# Level positions and the composition of a state

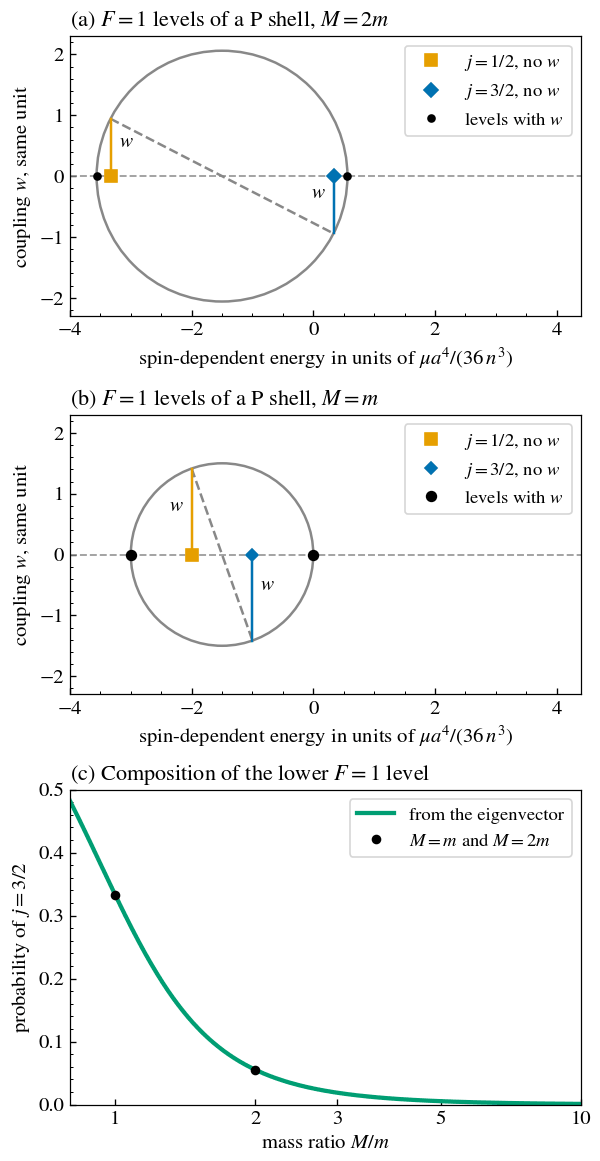

Two oppositely charged point Dirac particles, masses $m$ and $M$, form a P shell. They cannot annihilate. Their Breit Hamiltonian is diagonalized to order $a^4$, where $a$ is the Coulomb coupling. Here $\mathbf j$ is orbital angular momentum plus the spin of particle $m$; adding the other spin gives $\mathbf F$. The element $w$ couples the two $j$ values.

**1. Which lengths in (a) give the probability of $j=3/2$ in the lower level?**

The orange square is the mean energy of the pure $j=1/2$ state. That state contains the upper level with probability $P$ and the lower with $1-P$, so

$$E_{1/2}=(1-P)E_-+PE_+,\qquad P=\frac{E_{1/2}-E_-}{E_+-E_-}.$$

In a two-state problem, $P$ is also the $j=3/2$ share of the lower level. Divide the distance from the left black dot to the square by the circle's diameter: about $0.2/4.1\approx0.05$. Compare the right-hand dot in (c).

**2. What does the position of the right black dot in (b) reveal?**

Its spin-dependent energy is what a total-spin singlet must have, since spin–orbit and spin–spin terms both vanish there. Equal masses make the Hamiltonian symmetric under exchange of the spins, so total spin is a good label. A P singlet contains $j=1/2$ and $j=3/2$ in the ratio $1:2$. The lower level, a triplet, has the reverse ratio. The three marker positions that enter $P$ in (b) give the same share.

**3. Could the black dots alone determine $P$?**

No. Take $M=m/2$. Compared with (a), this only renames the particles, so both black dots stay put. But $j$ now contains the heavier particle's spin. The uncoupled separation, $j=3/2$ minus $j=1/2$, is $9-16m/(m+M)=-1.67$ in the plotted unit. About the unchanged centre, $-1.5$, this puts the square at $-0.67$, and

$$P\approx\frac{-0.67+3.56}{4.12}\approx0.70.$$

The same spectrum now belongs to a lower level that is mostly $j=3/2$.